# Rectified diffusion threshold well below bubble resonance

## The result

In a sound field near the threshold, a gas bubble takes up dissolved gas during one part of each cycle and gives gas back during the other. Over a full cycle the two exchanges need not cancel. Let the pressure in the liquid around the bubble be

$$p(t)=p_0\,(1-\varepsilon\cos\theta),\qquad \theta=\omega t,\qquad \varepsilon=P_A/p_0 .$$

For weak isothermal forcing far below resonance, with a thin diffusion layer, the bubble gains gas on average if

$$\boxed{\;\left(\frac{P_A}{p_0}\right)^2>\frac32\left(1+s-\frac{C}{C_{sat}}\right),\qquad s=\frac{2\sigma}{R_0p_0}\ll1\;}$$

Here $C$ is the dissolved gas concentration far from the bubble, and $C_{sat}$ is the saturation concentration under gas at pressure $p_0$. The surface tension is $\sigma$. The radius $R_0$ is the one that the same amount of gas would have at rest, without sound. If the right-hand side is negative, the bubble grows even without sound.

The working example is a bubble with $R_0$ = 15 µm in a surfactant solution, driven at 60 kHz under $p_0$ = 100 kPa. The model solution has an assumed surface tension of 35 mN/m, an assumed gas diffusivity $D$ of 2 × 10⁻⁹ m²/s and an assumed density $\rho$ of 1000 kg/m³. This gives $s$ = 0.0467. For $C/C_{sat}$ = 0.98 the threshold is $P_A/p_0$ = 0.316, or $P_A$ = 31.6 kPa.

## Common model

**Size of the terms.** Near saturation, $s$ and $1-C/C_{sat}$ are both small. At threshold they balance a term in $\varepsilon^2$. So $\varepsilon^2$, $s$ and $1-C/C_{sat}$ count as the same small order, and products of them are dropped.

**Gas in the bubble.** The gas is ideal, stays at the temperature of the liquid, and hardly changes in amount during one cycle. Vapour is left out. At rest the gas pressure is $p_0(1+s)$, so with $a=R/R_0$

$$p_g=p_0(1+s)\,a^{-3}.$$

**Motion of the bubble.** Far below resonance the inertia of the liquid is left out, and the pressures balance at each instant:

$$p_g=p(t)+\frac{2\sigma}{R}
\quad\Longrightarrow\quad
(1+s)a^{-3}-\frac{s}{a}=1-\varepsilon\cos\theta .$$

The terms in $s$ cancel at $a=1$. Their remainder is of order $s\varepsilon$, which is third order in $\varepsilon$. To second order, then,

$$a=(1-\varepsilon\cos\theta)^{-1/3}.\tag{1}$$

**Gas in the liquid.** The liquid is incompressible and moves radially with velocity $u=R^2\dot R/r^2$. The concentration $c(r,t)$ obeys

$$\frac{\partial c}{\partial t}+\frac{R^2\dot R}{r^2}\frac{\partial c}{\partial r}
=\frac{D}{r^2}\frac{\partial}{\partial r}\!\left(r^2\frac{\partial c}{\partial r}\right).\tag{2}$$

Henry's law fixes the value at the wall, and the bulk fixes the value far away:

$$c(R,t)=C_{sat}\,\frac{p_g(t)}{p_0},\qquad c(\infty,t)=C .\tag{3}$$

The amount of gas $n$ in the bubble changes at the rate $\dot n=4\pi R^2D\,\partial c/\partial r$, taken at $r=R$. A positive gradient means that gas enters.

**Averages.** Angle brackets denote the average over one cycle in time. The mean rate of gain is $N=\langle\dot n\rangle$, and the task is to find its sign.

**Diffusion layer.** During one cycle, diffusion reaches a depth of order

$$\delta=\sqrt{2D/\omega},\qquad \beta=\delta/R_0 .$$

In the example $\delta$ = 0.103 µm and $\beta$ = 0.00687. "Thin" means $\beta\ll1$.

## Route A: follow the liquid shells

This route uses a coordinate that moves with the liquid. It removes the flow from the diffusion equation and leaves a one-dimensional problem near the wall.

### Step 1: remove the flow

Label each shell of liquid by the volume between it and the wall, divided by $4\pi$:

$$h=\frac{r^3-R^3}{3}.$$

At fixed $h$ we have $r^2\dot r=R^2\dot R$, so the shell moves with the liquid. The left side of (2) is therefore the time derivative at fixed $h$. At fixed time $\partial/\partial r=r^2\,\partial/\partial h$, and (2) becomes

$$\frac{\partial c}{\partial t}=D\frac{\partial}{\partial h}\!\left(r^4\frac{\partial c}{\partial h}\right),\qquad r^4=(R^3+3h)^{4/3}.\tag{4}$$

The rate of gain is $\dot n=4\pi D R^4\,\partial c/\partial h$ at $h=0$. One factor $R^2$ comes from the area of the wall. The other comes from the stretching of the shells: when the bubble expands, each shell becomes thinner and the gradient across it steeper.

### Step 2: solve the thin layer

Within the layer $h\ll R^3$, so $r^4$ may be replaced by $R^4(t)$. Define a new time by $d\tau=R^4\,dt$. Then

$$\frac{\partial c}{\partial\tau}=D\frac{\partial^2c}{\partial h^2}.\tag{5}$$

This is the plain diffusion equation on a half-line. The wall value in (3) is periodic in $\tau$, with some angular frequency $\Omega$. Split it into its mean $\bar F$ and its harmonics. The harmonic with number $k$ penetrates as

$$\exp\!\left[-(1+i)\sqrt{\frac{k\Omega}{2D}}\;h\right]e^{ik\Omega\tau}$$

and dies out within the layer. What the liquid beyond the layer feels is the mean $\bar F$. This mean is taken in $\tau$, not in $t$, and because $d\tau=R^4dt$ it is a weighted time average:

$$\bar F=\frac{\langle R^4\,c(R,t)\rangle}{\langle R^4\rangle}
=C_{sat}\,\frac{\langle a^4\,p_g/p_0\rangle}{\langle a^4\rangle}.\tag{6}$$

A steady flux adds a part linear in $h$. Across the layer this part changes $c$ by a fraction of order $\beta$ of $C-\bar F$, and it is dropped as $\beta\to0$.

### Step 3: join the layer to the bulk

Beyond the layer, $c$ at fixed $h$ does not follow the cycle. Once the mean field is steady, the average of (4) says that $\langle r^4\rangle\,\partial c/\partial h$ does not depend on $h$. Its value is $N/(4\pi D)$. Integrating from the layer to the bulk gives

$$C-\bar F=\frac{N}{4\pi D}\int_0^\infty\frac{dh}{\langle r^4\rangle}.$$

The integral is positive, so $N$ has the sign of $C-\bar F$. To leading order $\langle r^4\rangle=(R_0^3+3h)^{4/3}$, the integral equals $1/R_0$, and

$$N=4\pi DR_0\,(C-\bar F).\tag{7}$$

### Step 4: insert the bubble motion

With $p_g/p_0=(1+s)a^{-3}$, equation (6) gives the growth condition

$$\frac{C}{C_{sat}}>(1+s)\frac{\langle a\rangle}{\langle a^4\rangle}.\tag{8}$$

Now expand (1) and its fourth power to second order:

$$a=1+\frac{\varepsilon}{3}\cos\theta+\frac{2\varepsilon^2}{9}\cos^2\theta,
\qquad
a^4=1+\frac{4\varepsilon}{3}\cos\theta+\frac{14\varepsilon^2}{9}\cos^2\theta .$$

Since $\langle\cos\theta\rangle=0$ and $\langle\cos^2\theta\rangle=\tfrac12$,

$$\langle a\rangle=1+\frac{\varepsilon^2}{9},\qquad
\langle a^4\rangle=1+\frac{7\varepsilon^2}{9},\qquad
\frac{\langle a\rangle}{\langle a^4\rangle}=1-\frac{2\varepsilon^2}{3}.$$

Condition (8) becomes, with products of small terms dropped,

$$\frac{C}{C_{sat}}>1+s-\frac23\varepsilon^2
\quad\Longleftrightarrow\quad
\varepsilon^2>\frac32\left(1+s-\frac{C}{C_{sat}}\right).$$

This is the stated threshold. The mechanism is visible in (6): the weight $a^4$ favours the expanded part of the cycle, when the gas pressure is low and the wall concentration is low with it.

## Route B: expand the field at fixed positions

This route keeps the ordinary coordinate $r$. It expands the concentration in powers of $\varepsilon$ and finds the mean flux from the second-order balance. It uses neither the shell label nor the weighted average (6).

Write $c=C_{sat}+c_1+c_2$, where $c_1$ is of order $\varepsilon$ and $c_2$ of order $\varepsilon^2$. The starting field is uniform because the liquid is near saturation; the small difference $C-C_{sat}$ belongs to $c_2$. For the wall, write $R=R_0(1+x)$. By (1), its first-order motion is $x_1=(\varepsilon/3)\cos\theta$.

### Step 1: first-order field

The flow acts on a uniform field at this order, so it drops out of (2). What remains is diffusion with a wall value taken from the pressure balance:

$$\frac{\partial c_1}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\!\left(r^2\frac{\partial c_1}{\partial r}\right),\qquad
c_1(R_0,t)=-\varepsilon C_{sat}\cos\theta .$$

With $y=r-R_0$, the solution that vanishes far away is

$$c_1=-\varepsilon C_{sat}\,\frac{R_0}{r}\,e^{-y/\delta}\cos\!\left(\theta-\frac y\delta\right).\tag{9}$$

### Step 2: mean flux at second order

The first-order velocity is $u_1=R_0^3\dot x_1/r^2$. In a steady mean state, the average of (2) at second order is

$$\frac{D}{r^2}\frac{d}{dr}\!\left(r^2\frac{d\bar c_2}{dr}\right)=\frac{R_0^3}{r^2}\left\langle\dot x_1\frac{\partial c_1}{\partial r}\right\rangle .$$

Multiply by $r^2$ and integrate once:

$$Dr^2\frac{d\bar c_2}{dr}-R_0^3\langle\dot x_1c_1\rangle=Q .\tag{10}$$

The constant $Q$ is the mean inward flow of gas through a fixed sphere, divided by $4\pi$. The first term is diffusion, the second is transport by the moving liquid. The uniform part $C_{sat}$ adds nothing, since $\langle R^2\dot R\rangle=0$. The gas dissolved between the sphere and the bubble repeats from cycle to cycle, so $N=4\pi Q$.

From (9), with $\dot x_1=-(\varepsilon\omega/3)\sin\theta$,

$$\langle\dot x_1c_1\rangle=\frac{\varepsilon^2\omega C_{sat}}{6}\,\frac{R_0}{r}\,e^{-y/\delta}\sin\frac y\delta .$$

### Step 3: integrate to the bulk

Divide (10) by $Dr^2$ and integrate from $R_0$ to infinity. With $\omega/D=2/\delta^2$ and $z=y/\delta$,

$$C-C_{sat}-\bar c_2(R_0)=\frac{Q}{DR_0}
+\frac{\varepsilon^2C_{sat}}{6}\,\frac2\beta\int_0^\infty\frac{e^{-z}\sin z}{(1+\beta z)^3}\,dz .$$

For small $\beta$, expand $(1+\beta z)^{-3}=1-3\beta z+6\beta^2z^2-\dots$. The integrals of $e^{-z}\sin z$, $z\,e^{-z}\sin z$ and $z^2e^{-z}\sin z$ over the half-line all equal $\tfrac12$. The last term is then

$$\frac{\varepsilon^2C_{sat}}{6}\left(\frac1\beta-3+6\beta\right).\tag{11}$$

### Step 4: transfer the wall condition

Condition (3) holds at the moving wall, while $\bar c_2$ is needed at $R_0$. A Taylor expansion about $R_0$ gives, on average at second order,

$$\bar c_2(R_0)+R_0\left\langle x_1\frac{\partial c_1}{\partial r}\right\rangle_{R_0}=s\,C_{sat}.$$

The right side follows from $p_g/p_0=1-\varepsilon\cos\theta+s/a$, whose mean is $1+s$ to this order. The gradient of (9) at $R_0$ is

$$\frac{\partial c_1}{\partial r}=\varepsilon C_{sat}\left[\left(\frac1{R_0}+\frac1\delta\right)\cos\theta-\frac1\delta\sin\theta\right],$$

and therefore

$$\bar c_2(R_0)=s\,C_{sat}-\frac{\varepsilon^2C_{sat}}{6}\left(1+\frac1\beta\right).\tag{12}$$

### Step 5: collect the terms

Insert (11) and (12) into the balance of Step 3. The large terms in $1/\beta$ cancel. What remains is

$$\frac{Q}{DR_0C_{sat}}=\frac{C}{C_{sat}}-1-s+\frac23\varepsilon^2\left(1-\frac32\beta\right).\tag{13}$$

As $\beta\to0$, $Q$ is positive if $\varepsilon^2>\tfrac32(1+s-C/C_{sat})$. This is the same threshold. The rate $N=4\pi Q$ also agrees with (7).

The cancellation has a physical reading. The moving wall samples a steep gradient, which gives a term in $1/\beta$. The liquid carries that gradient along with the wall, which gives the same term with the opposite sign. The threshold comes from the spherical remainder.

## What each route assumes

**Both routes** assume:

- a single spherical bubble in still, incompressible liquid, with the same sound pressure all around it;
- isothermal ideal gas, no vapour, and Henry's law at the wall;
- a constant $\sigma$, and a surfactant film that does not hinder gas transfer;
- $\varepsilon^2$, $s$ and $1-C/C_{sat}$ all small, and $\omega$ far below resonance;
- an amount of gas that changes slowly enough for the mean field to become steady, which takes a time of order $R_0^2/D$, here 112 ms.

**Route A** also assumes $\delta\ll R_0$. It does not require the wall to move by less than $\delta$, because its coordinate moves with the wall. Small $\varepsilon$ enters when the averages in (8) are expanded.

**Route B** also assumes that the wall moves by much less than the layer thickness, $\varepsilon R_0/3\ll\delta$. The Taylor expansion in Step 4 needs this. Its order of limits is therefore $\varepsilon\to0$ first and $\beta\to0$ second. In return, it yields the first correction in $\beta$.

In the example the wall moves by 1.58 µm at threshold, which is more than $\delta$ = 0.103 µm. The example thus lies outside the premises of Route B, and its threshold rests on Route A. Route B confirms the coefficient $\tfrac32$ in the limit where both routes hold.

### How far below resonance is 60 kHz?

The shared premise on frequency can be tested by restoring inertia in Route A. Without damping, the Rayleigh–Plesset equation reads

$$\rho\left(R\ddot R+\tfrac32\dot R^2\right)=p_g-\frac{2\sigma}{R}-p(t).$$

Divide by $p_0$ and expand to second order in $x$, again with $s$ of order $\varepsilon^2$:

$$\frac{3}{\omega_0^2}\left[(1+x)\ddot x+\tfrac32\dot x^2\right]=-3x+6x^2+\varepsilon\cos\theta,\qquad \omega_0^2=\frac{3p_0}{\rho R_0^2}.$$

Let $W=(\omega/\omega_0)^2<1$. At first order

$$x_1=\frac{\varepsilon\cos\theta}{3(1-W)},\qquad \langle x^2\rangle=\frac{\varepsilon^2}{18(1-W)^2}.$$

For the mean, use $\langle x\ddot x\rangle=-\langle\dot x^2\rangle$ and $\langle\dot x^2\rangle=\omega^2\langle x^2\rangle$. This gives $\langle x\rangle=(2-W/2)\langle x^2\rangle$. The ratio in (8) becomes

$$\frac{\langle a\rangle}{\langle a^4\rangle}=1-3\langle x\rangle-6\langle x^2\rangle
=1-\frac23\varepsilon^2\,\frac{1-W/8}{(1-W)^2}.$$

Inertia thus multiplies the threshold amplitude by

$$g=\frac{1-W}{\sqrt{1-W/8}},$$

which is less than 1 for $0<W<1$ and tends to 1 as $W\to0$. In the example the resonance lies at $\omega_0/2\pi$ = 184 kHz, so $W$ = 0.107 and $g$ = 0.899.

| $C/C_{sat}$ | $P_A$ from the boxed result (kPa) | $P_A$ with inertia (kPa) |
|---|---|---|
| 0.96 | 36.1 | 32.4 |
| 0.98 | 31.6 | 28.4 |
| 1.00 | 26.5 | 23.8 |

Degassing raises the threshold, since it lowers $C/C_{sat}$. Even in saturated liquid a threshold remains, because surface tension keeps the mean gas pressure above $p_0$.

### Which bubbles grow at a set amplitude?

Solve the boxed condition for the radius. If $\tfrac23\varepsilon^2+C/C_{sat}-1$ is positive, bubbles grow when

$$R_0>R_*=\frac{2\sigma}{p_0\left(\tfrac23\varepsilon^2+C/C_{sat}-1\right)}.$$

At $P_A$ = 40 kPa and $C/C_{sat}$ = 0.98, the model gives $R_*$ = 8.08 µm. The bubble of 15 µm is larger and grows; bubbles smaller than $R_*$ dissolve. Within the premises, growth lowers $s$ and with it the threshold, so a growing bubble moves further into the growth region.

How strong must the sound be for a bubble of a given size to grow? The curves show the threshold $P_A$ from the boxed result against $R_0$ for three gas contents, with $p_0$ = 100 kPa and $\sigma$ = 35 mN/m held fixed; a bubble grows if the amplitude lies above its curve. Each threshold falls with increasing radius, and the curve for $C/C_{sat}$ = 0.98 crosses the set amplitude of 40 kPa at $R_*$.

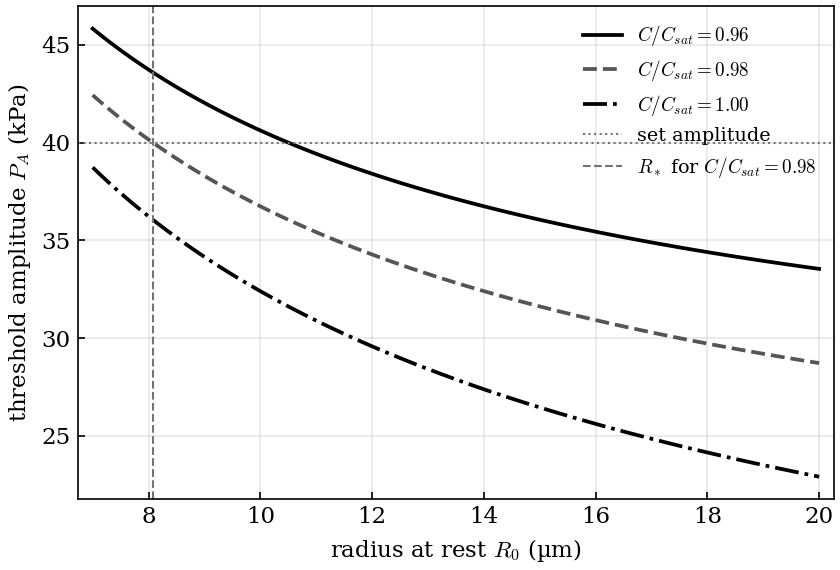

